MASK ERROR ENHANCEMENT OF SUB-RESOLUTION HOLES AND SLITS

1. Result and conventions

An isolated clear opening sits in an opaque mask. Its width m is given at wafer scale: physical mask width divided by the reduction ratio. It prints at width CD. The mask error enhancement factor is

MEEF = ∂CD/∂m at fixed dose and focus.

The normalised image log-slope is taken at the printed edge and is positive:

NILS = CD · |∂ln I/∂x| at x = CD/2.

For an opening much smaller than the point spread:

square hole, both sides varying: MEEF = 8 CD/(m NILS)
long slit, width varying: MEEF = 4 CD/(m NILS)

Both follow from one form,

MEEF = 2p CD/(m NILS), with p = 4 (hole), p = 2 (slit).

Here p is the power of m with which the image intensity grows.

Coordinates: x, y at wafer scale, origin at the centre of the opening. The hole covers |x| < m/2, |y| < m/2. The slit covers |x| < m/2 and all y. CD is measured along the x axis.

Resist model: a point clears where I > I_t. The threshold I_t is a fixed fraction of the clear-field intensity at given dose. The dose is chosen so that the nominal m prints at CD. It then stays fixed while m varies.

Imaging model: scalar, with a thin mask. The transmission is t = 1 in the opening and t = 0 outside. The pupil function P(f,g) depends on the spatial frequencies f, g, with |P| ≤ 1, and vanishes beyond radius NA/λ. It satisfies P(−f,g) = P(f,g). The source is a set of mutually incoherent points (a,b) within radius σNA/λ, with weight S(a,b) ≥ 0, S(−a,b) = S(a,b) and ∫∫ S da db = 1. The opening and the pupil are even in x and f, so replacing x by −x turns the field of source point (a,b) into that of (−a,b). The two points have equal weight, and the image is even in x.

2. Route 1: spectrum of the opening, then logarithm of the contour equation

Step 1a. Spectrum.
The mask spectrum is

T(f,g) = ∫∫ t(x,y) exp[−2πi(fx + gy)] dx dy.

For the hole the two integrals separate:

T(f,g) = A(f) A(g), A(f) = ∫ from −m/2 to m/2 of exp(−2πifx) dx = sin(πmf)/(πf).

Step 1b. Field from one source point.
Source point (a,b) tilts the illumination and shifts the spectrum:

E(x,y;a,b) = ∫∫ P(f,g) T(f−a, g−b) exp[2πi(fx + gy)] df dg.

The total intensity is

I(x,y) = ∫∫ S(a,b) |E(x,y;a,b)|² da db.

Step 1c. Small opening.
The frequency shift (f−a, g−b) has length at most (1+σ)NA/λ. Define

q = πm(1+σ)NA/λ,
z₁ = πm(f−a), z₂ = πm(g−b), so that z₁² + z₂² ≤ q².

For real z, 1 − z²/6 ≤ sin z/z ≤ 1. With q² ≤ 6 both lower bounds are non-negative, and their product gives

1 − q²/6 ≤ T(f−a, g−b)/m² ≤ 1.

Hence T → m² uniformly over the pupil as q → 0. The spectrum is flat across everything that the lens collects.

The derivative is needed as well. Since ∂A(f)/∂m = cos(πmf),

∂T/∂m = cos z₁ · m sin z₂/z₂ + cos z₂ · m sin z₁/z₁ → 2m.

This is the derivative of m², so the limiting form may be differentiated in m.

Step 1d. Image of the hole.
Put T = m² in the field:

E = m² h(x,y), h(x,y) = ∫∫ P(f,g) exp[2πi(fx + gy)] df dg.

The field no longer depends on the source point. The weights S add to 1, and

I(x,y) = m⁴ |h(x,y)|².

The amplitude scales with the open area, the intensity with its square. So p = 4. In this limit the source shape drops out of the hole image.

Step 1e. Image of the slit.
The slit is uniform in y, so its spectrum is T = A(f) δ(g). The shifted delta function selects g = b:

E = exp(2πiby) ∫ P(f,b) A(f−a) exp(2πifx) df.

In the small-width limit A → m, and ∂A/∂m → 1:

E = m exp(2πiby) h₁(x;b), h₁(x;b) = ∫ P(f,b) exp(2πifx) df.

The phase factor has unit modulus, so

I(x) = m² ∫∫ S(a,b) |h₁(x;b)|² da db.

So p = 2. The source coordinate b survives in the image shape. It doesn't alter the power of m.

Step 1f. Contour.
Along the x axis both cases read

I(x;m) = m^p G(x),

where G does not contain m. The printed edge satisfies

m^p G(CD/2) = I_t.

Take the logarithm:

p ln m + ln G(CD/2) = ln I_t.

Differentiate at fixed I_t. The argument CD/2 contributes a factor 1/2:

p dm/m + (1/2)(d ln G/dx) dCD = 0.

At fixed m, d ln G/dx = ∂ln I/∂x. At the right-hand edge of a bright opening this slope is negative and equals −NILS/CD. Therefore

p dm/m = (NILS/CD) dCD/2,

dCD/dm = 2p CD/(m NILS).

With p = 4 the hole gives 8 CD/(m NILS). With p = 2 the slit gives 4 CD/(m NILS).

Step 1g. Test on a solvable profile.
Take G(x) = G₀ exp(−x²/w²) for a hole. The contour equation can be solved for CD:

CD = 2w √[ln(m⁴G₀/I_t)].

Direct differentiation gives

dCD/dm = 4w/{m √[ln(m⁴G₀/I_t)]} = 8w²/(m CD).

The slope at x = CD/2 has magnitude CD/w², so NILS = CD²/w². The general formula then gives

8 CD/(m NILS) = 8w²/(m CD),

which agrees.

3. Route 2: moving mask edges, then derivative of a width integral

This route uses neither the mask spectrum nor a power law for the image. It adds thin strips at the edges of the opening and follows the printed length as an integral.

Step 2a. Width as an integral.
Let the points on the x axis with I > I_t form one interval. With the unit step function Θ,

CD = ∫ Θ(I(x;m) − I_t) dx.

Differentiate in m. The derivative of Θ is the delta function:

∂CD/∂m = ∫ δ(I(x;m) − I_t) (∂I/∂m) dx.

At each printed edge x_j the slope is non-zero. The delta function therefore contributes 1/|∂I/∂x| there:

∂CD/∂m = Σ_j (∂I/∂m)/|∂I/∂x| at x = x_j.

The two edges are mirror images and contribute equally:

MEEF = 2 (∂I/∂m)/|∂I/∂x| at x = CD/2.

At the edge |∂I/∂x| = I_t NILS/CD and I = I_t. Hence

MEEF = (2CD/NILS) · ∂ln I/∂m. (edge formula)

No small-opening limit has entered so far. The remaining task is ∂ln I/∂m.

Step 2b. Field as a sum over the opening.
Let h be the response of the lens to a point in the mask. One source point gives

E(x,y) = ∫∫ over the opening of K(x′,y′) dx′ dy′,

K(x′,y′) = h(x−x′, y−y′) exp[2πi(ax′ + by′)].

K depends on the observation point and the source point as well. Both are held fixed here.

Step 2c. Strips.
When m grows by dm, each edge moves outward by dm/2. The added area is a strip of width dm/2 along the perimeter. So

∂E/∂m = (1/2) ∮ K dl,

with dl the length element along the perimeter. The corners add area of order dm² and drop out of the derivative.

Step 2d. Small hole.
When the opening is much smaller than the scale on which K varies, K takes its central value K₀ over the area and on the perimeter:

E = m² K₀,
∂E/∂m = (1/2)(4m) K₀ = 2m K₀.

The ratio of the two is 2/m for each source point with K₀ ≠ 0.

Step 2e. From field to intensity.
Differentiate the incoherent sum:

∂I/∂m = ∫∫ S · 2 Re(E* ∂E/∂m) da db.

Insert ∂E/∂m = (2/m)E:

∂I/∂m = (4/m) ∫∫ S |E|² da db = 4I/m.

Thus ∂ln I/∂m = 4/m, and the edge formula gives

MEEF = 8 CD/(m NILS).

Step 2f. Small slit.
Integrate K over y′ first. This leaves a line response k(x′), and

E = ∫ from −m/2 to m/2 of k(x′) dx′.

Each of the two edges moves by dm/2:

∂E/∂m = (1/2)[k(m/2) + k(−m/2)].

For a narrow slit both values equal k(0), which gives E = m k(0) and ∂E/∂m = k(0) = E/m. Then

∂I/∂m = (2/m) I,

MEEF = 4 CD/(m NILS).

Step 2g. Origin of the factor 2 between hole and slit.
In the hole, the two edges normal to x contribute (1/2)(2m)K₀ = m K₀ to ∂E/∂m. The two edges normal to y contribute the same amount. If the x width alone varies, ∂E/∂m = E/m, and the hole has MEEF = 4 CD/(m NILS) along x. The other half of the hole's MEEF comes from edges that are parallel to the measured direction. They pass more light, and the contour moves outward along x.

A round hole of diameter m has perimeter πm and area πm²/4. Its ratio is

(1/2)(πm)/(πm²/4) = 2/m,

the same as for the square. It obeys 8 CD/(m NILS) too.

4. What each route assumes

Common to both routes:

- Thin-mask transmission, independent of m inside the opening.
- Zero transmission outside, and no neighbouring opening. The whole field then comes from the opening under study.
- Scalar imaging, linear in the mask field, with the same point response over the opening.
- Constant threshold, fixed dose and fixed focus during the change of m.
- An image even in x, with non-zero slope at the printed edge.
- Non-zero intensity at the printed edge in the small-opening limit.

Route 1 in addition:

- The spectrum of the opening is flat over all frequencies that pass the pupil from all source points. The condition is q² ≪ 6, with q = πm(1+σ)NA/λ.
- CD is the separation of one chosen pair of contour points. Clearing elsewhere on the axis does not enter.

Route 2 in addition:

- The response K, seen from the printed edge, is constant over the opening and along its perimeter. The condition is posed in real space at the observation point.
- The cleared part of the x axis is one interval, because the width integral counts all cleared length.
- The edge formula itself needs no small opening. The flat response enters in Steps 2d and 2f.

The limit m → 0 is taken at fixed CD. Since m^p G(CD/2) = I_t, the threshold relative to the clear field falls as m^p, and the required dose rises as m^(−p).

5. KrF contact hole

Conditions: wavelength λ = 248 nm, m = 90 nm, CD = 130 nm. The model assumes NA = 0.7, an ideal pupil (P = 1 inside its radius), best focus and one on-axis source point (σ = 0). The results belong to this model.

Step 5a. Scaled lengths.
Define κ = 2πNA/λ, U = κCD/2 and s = κm. Then

U = 1.15, s = 1.60.

For σ = 0, q = s/2. The spectral bound of Step 1c gives q²/6 = 0.106. This is the largest relative departure of the hole spectrum from m² that the bound permits.

Step 5b. Hole.
The point response of a circular pupil is, with u = κx,

h ∝ 2J₁(u)/u.

The Bessel identity d[J₁(u)/u]/du = −J₂(u)/u gives

NILS = 2κCD J₂(U)/J₁(U) = 1.41.

The small-opening result is

MEEF = 8 CD/(m NILS) = 8.20.

As a test, the contour equation m⁴h² = I_t is solved afresh at m(1 ± ε), with ε = 0.001. The change of CD divided by the change of m is 8.20.

Step 5c. Slit of the same m and CD.
The on-axis source point selects the central chord of the pupil, g = 0. The line response is

h₁ ∝ sin u/u,

NILS = 2κCD (1/U − cot U) = 1.95,

MEEF = 4 CD/(m NILS) = 2.96.

The ratio of hole to slit is 2 NILS(slit)/NILS(hole) = 2.77. It exceeds 2 because the slit image has the larger NILS here.

Step 5d. Thresholds.
The clear-field intensity is 1. The amplitude at the printed edge is

hole: π(NA/λ)² m² · 2J₁(U)/U,
slit: (2NA/λ) m · sin U/U.

Their squares give I_t = 0.0292 for the hole and 0.162 for the slit. Each feature therefore has its own dose.

Step 5e. Finite slit.
The edge formula permits a calculation without the small-opening limit. For one on-axis source point the field E is real, I = E², and E cancels from the ratio of the derivatives:

MEEF = 2 |∂E/∂m|/|∂E/∂x|.

For the slit, E is proportional to the integral of sin u/u from U − s/2 to U + s/2. Write n and r for the values of sin u/u at the lower and upper limit. Then

MEEF = (n + r)/(n − r) = 2.89.

The small-slit value divided by this one is 1.02.

Step 5f. Finite hole.
Let H(u,v) = 2J₁(ρ)/ρ with ρ = √(u² + v²). Up to a constant factor,

E = ∫ from U−s/2 to U+s/2 du ∫ from −s/2 to s/2 dv H(u,v).

The perimeter integrals are

N = ∫ from −s/2 to s/2 of H(U−s/2, v) dv (near edge),
F = ∫ from −s/2 to s/2 of H(U+s/2, v) dv (far edge),
Q = ∫ from U−s/2 to U+s/2 of H(u, s/2) du (each remaining edge).

Differentiation of the limits gives

∂E/∂s = (N + F + 2Q)/2, ∂E/∂U = F − N,

MEEF = (N + F + 2Q)/(N − F) = 7.95.

The small-hole value divided by this one is 1.03.

Step 5g. Effective power.
Define p_eff = ∂ln I/∂ln m at the printed edge. The edge formula becomes

MEEF = 2 p_eff CD/(m NILS),

with the NILS of the finite-opening image. For the hole,

p_eff = s(N + F + 2Q)/E = 3.80,
NILS = 2κCD (N − F)/E = 1.38.

For the slit, p_eff = 1.89. Both powers lie below their small-opening values 4 and 2. The average of the response along the perimeter is then lower than its average over the opening.

The small-opening MEEF is compared with the finite-opening result for the hole and the slit as m varies, with CD = 130 nm, λ = 248 nm, NA = 0.7 and σ = 0 held fixed and the dose chosen afresh for each m. The small-opening curves lie above the finite ones, and the relative gap widens as m grows. The hole keeps the larger MEEF over the whole range shown.

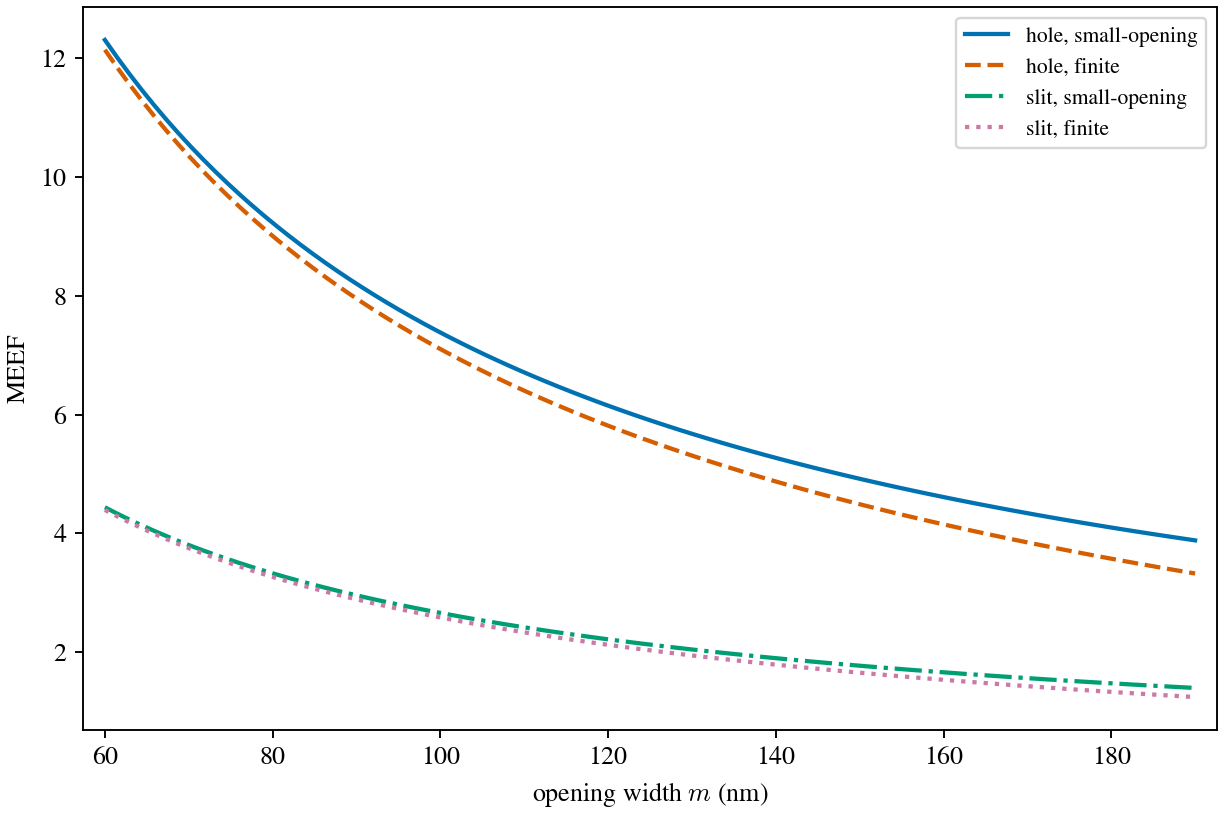

6. Consequences

Slope form. CD cancels when NILS is written out:

MEEF = 2p/(m |∂ln I/∂x|).

At a given log-slope, a smaller opening has a larger MEEF, in proportion to 1/m.

Condition for unit MEEF. A small hole has MEEF > 1 when NILS < 8 CD/m. For m = 90 nm and CD = 130 nm this bound is 11.6.

Dose equivalence. Let the dose be multiplied by D. The contour equation becomes

D m^p G(CD/2) = I_t.

At fixed m its logarithmic derivative gives ∂ln CD/∂ln D = 2/NILS. At fixed CD it gives dD/D = −p dm/m. The two combine to

MEEF = p (CD/m) ∂ln CD/∂ln D.

To first order, a small hole that is 1 percent too wide on the mask prints to size at a dose 4 percent lower. A slit needs a dose 2 percent lower.

Mask tolerance. Let the permitted CD change be 10 percent of CD, all of it assigned to the mask. To first order the permitted width error at wafer scale is

δm = δCD/MEEF = 1.59 nm

for the small-hole model of Step 5b. At a reduction ratio of 4 this is 6.34 nm on the mask itself. The same budget for the small slit gives 4.39 nm at wafer scale and 17.6 nm on the mask.